## Appendix: Shot-noise precision of the rotating-analyser ellipsometer

The light passes a fixed polariser at azimuth $P$, reflects from an isotropic sample, passes an ideal analyser at azimuth $A$ and reaches a photon-counting detector. Azimuths are measured from the plane of incidence. The sample is described by

$$\rho=\frac{r_p}{r_s}=\tan\psi\,e^{i\Delta},\qquad 0<\psi<\frac{\pi}{2},\quad 0<\Delta<\pi .$$

The analyser turns uniformly, and the record covers a whole number of half-turns. The detector responds equally to all polarisations and has no dark counts. The azimuth $P$, with $0<P<\pi/2$, is known without error. Photon arrivals form a Poisson process, and $N$ is the expected number of detected photons in the record. Standard deviations are in radians unless degrees are stated. Errors are carried to first order in the fluctuations.

### Problem 1. The detected waveform

Find the dependence of the count rate on $A$, and specialise it to $P=\psi$.

**Solution.** The polariser transmits a field with components $\cos P$ and $\sin P$ along p and s. After reflection they are $r_p\cos P$ and $r_s\sin P$. The analyser projects them onto its axis, so the intensity is

$$I(A)\propto\left|\tan\psi\,e^{i\Delta}\cos P\cos A+\sin P\sin A\right|^2 .$$

Expanding the square gives

$$I\propto\tan^2\psi\cos^2P\cos^2A+\sin^2P\sin^2A+2\tan\psi\cos\Delta\,\sin P\cos P\,\sin A\cos A .$$

With $\cos^2A=(1+\cos2A)/2$, $\sin^2A=(1-\cos2A)/2$ and $2\sin A\cos A=\sin2A$, this becomes

$$I(A)\propto 1+\alpha\cos2A+\beta\sin2A,$$

$$\alpha=\frac{\tan^2\psi-\tan^2P}{\tan^2\psi+\tan^2P},\qquad
\beta=\frac{2\tan\psi\tan P\cos\Delta}{\tan^2\psi+\tan^2P}.$$

At $P=\psi$ the coefficients are $\alpha=0$ and $\beta=\cos\Delta$.

### Problem 2. Noise of the Fourier coefficients

The photons arrive at analyser azimuths $A_i$, and $\hat N$ of them are counted. The coefficients are estimated by

$$\hat\alpha=\frac{2}{\hat N}\sum_i\cos2A_i,\qquad \hat\beta=\frac{2}{\hat N}\sum_i\sin2A_i .$$

Find their variances and their covariance.

**Solution.** Folded into one half-turn, the density of arrivals in azimuth is

$$n(A)=\frac{N}{\pi}\left(1+\alpha\cos2A+\beta\sin2A\right),\qquad 0\le A<\pi .$$

The error of $\hat\alpha$ can be written as

$$\hat\alpha-\alpha=\frac{1}{\hat N}\sum_i\left(2\cos2A_i-\alpha\right).$$

The sum has zero mean, because the mean of $\cos2A$ under $n/N$ is $\alpha/2$. Replacing $\hat N$ by $N$ in front of it therefore changes the error in second order. The same holds for $\hat\beta$.

For a Poisson process, Campbell's theorem gives the covariance of $\sum_i f(A_i)$ and $\sum_i g(A_i)$ as $\int n f g\,dA$. The averages needed, taken with the weight $n/N$, are

$$\langle(\cos2A)^2\rangle=\langle(\sin2A)^2\rangle=\tfrac12,\quad \langle\sin2A\cos2A\rangle=0,\quad \langle\cos2A\rangle=\tfrac{\alpha}{2},\quad \langle\sin2A\rangle=\tfrac{\beta}{2}.$$

Hence $\langle(2\cos2A-\alpha)^2\rangle=2-2\alpha^2+\alpha^2$, and the results are

$$\operatorname{Var}\hat\alpha=\frac{2-\alpha^2}{N},\qquad
\operatorname{Var}\hat\beta=\frac{2-\beta^2}{N},\qquad
\operatorname{Cov}(\hat\alpha,\hat\beta)=-\frac{\alpha\beta}{N}.$$

The terms $-\alpha^2$ and $-\beta^2$ come from normalising by the counted number $\hat N$.

### Problem 3. The error of $\psi$

Propagate the noise of $\hat\alpha$ to $\psi$ for any $P$, and find the azimuth that minimises the error at fixed $N$.

**Solution.** Solving the expression for $\alpha$ gives

$$\tan\psi=\tan P\sqrt{\frac{1+\alpha}{1-\alpha}} .$$

The logarithmic differential is $d\psi/(\sin\psi\cos\psi)=d\alpha/(1-\alpha^2)$. Therefore

$$\sigma_\psi^2=\frac{\sin^2(2\psi)}{4N}\,\frac{2-\alpha^2}{(1-\alpha^2)^2}
=\frac{\sin^2(2\psi)}{4N}\left[\frac{1}{1-\alpha^2}+\frac{1}{(1-\alpha^2)^2}\right].$$

Both terms in the bracket grow with $\alpha^2$. The minimum at fixed $N$ lies at $\alpha=0$, that is, at $P=\psi$:

$$\boxed{\sigma_\psi=\frac{\sin2\psi}{\sqrt{2N}}}$$

### Problem 4. The error of $\Delta$

Do the same for $\Delta$. Find the correlation of the two errors at the optimum, and explain the behaviour as $\Delta$ approaches $0$ or $\pi$.

**Solution.** Since $1-\alpha^2=4\tan^2\psi\tan^2P/(\tan^2\psi+\tan^2P)^2$, the phase follows from

$$\cos\Delta=\frac{\beta}{\sqrt{1-\alpha^2}},\qquad
-\sin\Delta\,d\Delta=\frac{d\beta}{\sqrt{1-\alpha^2}}+\frac{\alpha\beta\,d\alpha}{(1-\alpha^2)^{3/2}} .$$

Insert the variances and the covariance of Problem 2, and replace $\beta$ by $\sqrt{1-\alpha^2}\cos\Delta$. The three contributions are

$$N\sin^2\!\Delta\;\sigma_\Delta^2=\left[\frac{2}{1-\alpha^2}-\cos^2\!\Delta\right]-\frac{2\alpha^2\cos^2\!\Delta}{1-\alpha^2}+\frac{\alpha^2(2-\alpha^2)\cos^2\!\Delta}{(1-\alpha^2)^2}.$$

The last two combine to a single term:

$$N\sin^2\!\Delta\;\sigma_\Delta^2=\frac{2}{1-\alpha^2}-\cos^2\!\Delta+\frac{\alpha^4\cos^2\!\Delta}{(1-\alpha^2)^2}.$$

The right side grows with $\alpha^2$, so the minimum at fixed $N$ is again at $\alpha=0$. There it equals $2-\cos^2\Delta=1+\sin^2\Delta$, and

$$\boxed{\sigma_\Delta=\sqrt{\frac{1}{N}\left(1+\frac{1}{\sin^2\Delta}\right)}}$$

At $P=\psi$ the covariance of $\hat\alpha$ and $\hat\beta$ vanishes, and so does the derivative of $\Delta$ with respect to $\alpha$. To first order the errors of $\psi$ and $\Delta$ are then uncorrelated.

As $\sin\Delta\to0$, the error of $\hat\beta$ tends to the finite value $1/\sqrt N$, but $\sigma_\Delta$ diverges. The cause is the vanishing slope of $\cos\Delta$. In the expansion

$$\cos(\Delta+\delta)-\cos\Delta=-\delta\sin\Delta-\tfrac12\delta^2\cos\Delta+\dots$$

the quadratic term is small against the linear one if $|\delta\cot\Delta|/2\ll1$. With $\delta=\sigma_\Delta$, the linear result thus requires $\sigma_\Delta|\cot\Delta|/2\ll1$. The divergence belongs to the linear theory, whose premise fails before $\Delta$ reaches $0$ or $\pi$.

### Problem 5. Fixed source output instead of fixed $N$

Let the light behind the polariser have a power that does not depend on $P$. For $\Delta=\pi/2$ and a fixed recording time, find the azimuth that minimises $\sigma_\Delta$, and compare the errors there with those at $P=\psi$.

**Solution.** Write $t=\tan\psi$ and $x=\tan^2P$. By Problem 1 the mean intensity is proportional to $t^2\cos^2P+\sin^2P$, so

$$N=M\,\frac{t^2+x}{1+x},$$

where $M$ is the number detected at $P=\pi/2$. At $\Delta=\pi/2$, Problem 4 gives $\sigma_\Delta^2=2/[N(1-\alpha^2)]$, with $1-\alpha^2=4t^2x/(t^2+x)^2$. Hence

$$\sigma_\Delta^2=\frac{(t^2+x)(1+x)}{2Mt^2x}=\frac{1}{2Mt^2}\left[(1+t)^2+\frac{(x-t)^2}{x}\right].$$

The minimum is at $x=t$, so the azimuth obeys $\tan^2P=\tan\psi$. It coincides with $P=\psi$ if $\psi=\pi/4$.

With $S=\sin2\psi=2t/(1+t^2)$, moving from $P=\psi$ to this azimuth at fixed $M$ has three effects:

- The detected number is multiplied by $1/S$.
- The error $\sigma_\Delta$ is multiplied by $\sqrt{(1+S)/2}$.
- The error $\sigma_\psi$ is multiplied by $\sqrt{(1+3S)(1+S)/(8S)}$.

The last factor follows from Problem 3 with $1-\alpha^2=2S/(1+S)$. Since $(1+3S)(1+S)-8S=(1-3S)(1-S)$, it exceeds 1 for $S<1/3$. For such a sample the gain in $\Delta$ is paid for by a loss in $\psi$.

### Problem 6. An absorbing substrate with imaginary $\rho$

A bare, non-magnetic half-space in air (index 1) has the complex permittivity $\varepsilon=(n-ik)^2$, with time factor $e^{+i\omega t}$ and $n,k>0$. Find the condition on the angle of incidence $\varphi$ for $\Delta=\pi/2$, and the value of $\psi$ there.

**Solution.** Let $w=\sqrt{\varepsilon-\sin^2\varphi}$ with positive real part. The Fresnel coefficients, in the sign convention with $r_p=-r_s$ at normal incidence, are

$$r_p=\frac{\varepsilon\cos\varphi-w}{\varepsilon\cos\varphi+w},\qquad r_s=\frac{\cos\varphi-w}{\cos\varphi+w}.$$

Substituting $\varepsilon=w^2+\sin^2\varphi$ factorises the numerator and the denominator of $r_p$:

$$\varepsilon\cos\varphi\mp w=(w\mp\cos\varphi)(w\cos\varphi\mp\sin^2\varphi).$$

The ratio becomes

$$\rho=\frac{s-w}{s+w},\qquad s=\sin\varphi\tan\varphi .$$

Its real part is $(s^2-|w|^2)/|s+w|^2$. It vanishes for $|w|=s$, which is the condition

$$\left|\varepsilon-\sin^2\varphi\right|=\sin^2\varphi\tan^2\varphi .$$

For $\operatorname{Re}\varepsilon>1$ the left side falls and the right side rises from zero without bound as $\varphi$ grows from $0$ to $\pi/2$, so there is one solution. Write $w=s\,e^{-i\chi}$ at this angle, where absorption makes $\chi>0$. Then

$$\rho=\frac{1-e^{-i\chi}}{1+e^{-i\chi}}=i\tan\frac{\chi}{2}.$$

Thus $\Delta=\pi/2$ and $\psi=\chi/2$: the ellipsometric angle is half the phase angle of $w$.

### Problem 7. A silicon wafer near its pseudo-Brewster angle

A bare silicon wafer is represented by a model half-space with the assumed optical constants $n=$ 5 and $k=$ 0.4. The record contains $N=$ 10⁸ detected photons.

(a) Find the angle of incidence for $\Delta=\pi/2$ and the optimum polariser azimuth at fixed $N$.
(b) Find both errors, and the photon number for $\sigma_\Delta=$ 0.001°.
(c) Lower the angle of incidence by 0.5°, reset $P=\psi$, and find the errors at the same $N$.
(d) Return to the angle of part (a) and apply Problem 5 at fixed source output.

**Solution.** (a) The condition of Problem 6 gives $\varphi=$ 78.73°. The pseudo-Brewster angle, defined as the minimum of $|r_p|$, differs from it by less than 0.001 rad in this model. Half the phase angle of $w$ gives

$$P=\psi=\chi/2,$$

with the value 2.38°. At this setting $\alpha=\beta=0$, so the expected count rate does not depend on the analyser azimuth.

(b) With $\sin\Delta=1$ the boxed results reduce to

$$\sigma_\psi=\frac{\sin2\psi}{\sqrt{2N}},\qquad \sigma_\Delta=\sqrt{\frac{2}{N}},\qquad \frac{\sigma_\Delta}{\sigma_\psi}=\frac{2}{\sin2\psi}.$$

The errors are $\sigma_\psi=$ 3.36 × 10⁻⁴° and $\sigma_\Delta=$ 0.00810°, with a ratio of 24.1. The small $\psi$ reduces the error of $\psi$ but leaves that of $\Delta$ unchanged at given $N$. Solving the second of these results for $N$, with $\sigma_\Delta$ in radians, shows that $\sigma_\Delta=$ 0.001° takes 6.57 × 10⁹ photons.

(c) At the lowered angle, $\rho=(s-w)/(s+w)$ gives the following values.

| Quantity | Angle of part (a) | Lowered angle |
|---|---|---|
| $\varphi$ (degrees) | 78.73 | 78.23 |
| $\Delta$ (degrees) | 90 | 119 |
| $\psi=P$ (degrees) | 2.38 | 2.72 |
| $\sigma_\psi$ (degrees) | 3.36 × 10⁻⁴ | 3.85 × 10⁻⁴ |
| $\sigma_\Delta$ (degrees) | 0.00810 | 0.00872 |

Both errors increase: that of $\psi$ because $\sin2\psi$ grows, that of $\Delta$ because $\sin\Delta$ falls below 1. The linearity measure $\sigma_\Delta|\cot\Delta|/2$ at the lowered angle is 4.26 × 10⁻⁵, so the premise of Problem 4 is met.

(d) The azimuth $\tan^2P=\tan\psi$ is 11.5°. At the source output and recording time that gave $N$ at $P=\psi$, the detected number rises by the factor 12.1. The error of $\Delta$ is multiplied by 0.736 and becomes 0.00596°. The error of $\psi$ is multiplied by 1.43 and becomes 4.80 × 10⁻⁴°. For this model wafer, $P=\psi$ is therefore the optimum for both angles per detected photon, while at fixed source output the larger azimuth gives the smaller error of $\Delta$ and the larger error of $\psi$.

At fixed detected number the error of $\Delta$ is smallest at $P=\psi$ and rises steeply towards larger azimuths, whereas at fixed source output it falls further, to a shallow minimum at $\tan^2P=\tan\psi$. The plot shows $\sigma_\Delta$ against $P$ for both cases, with $n=$ 5, $k=$ 0.4 and the angle of incidence of part (a). The curves meet at $P=\psi$, where both correspond to 10⁸ detected photons.

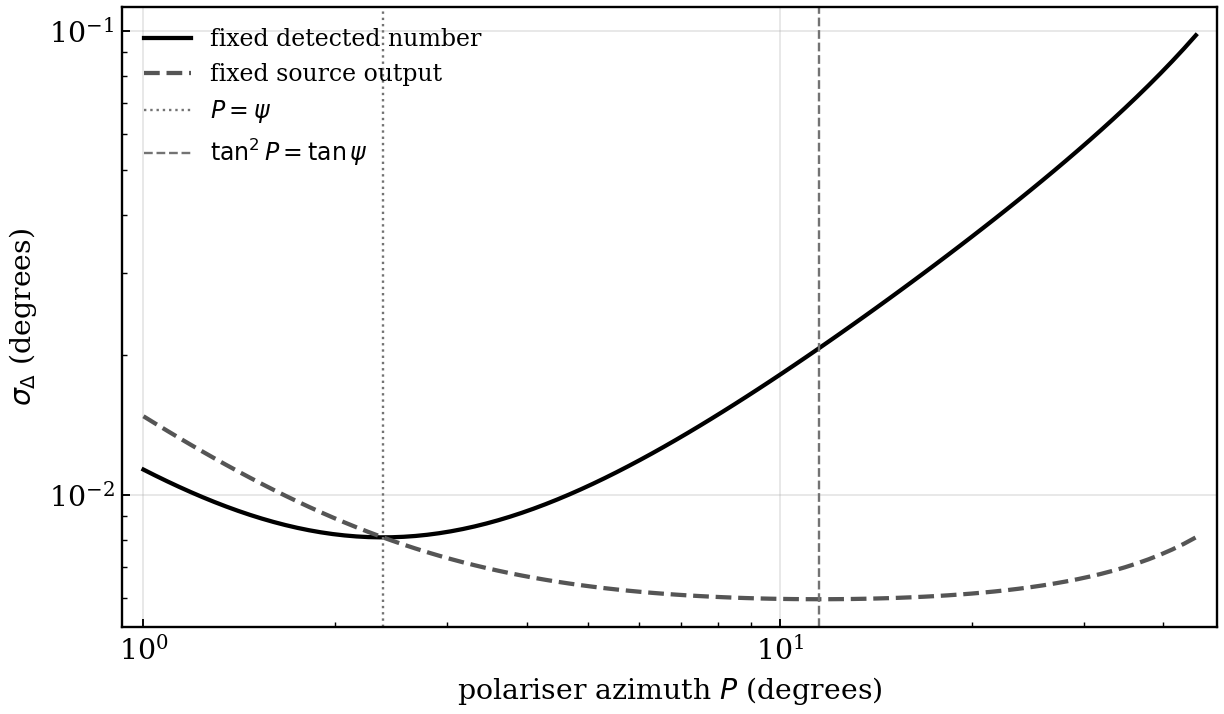

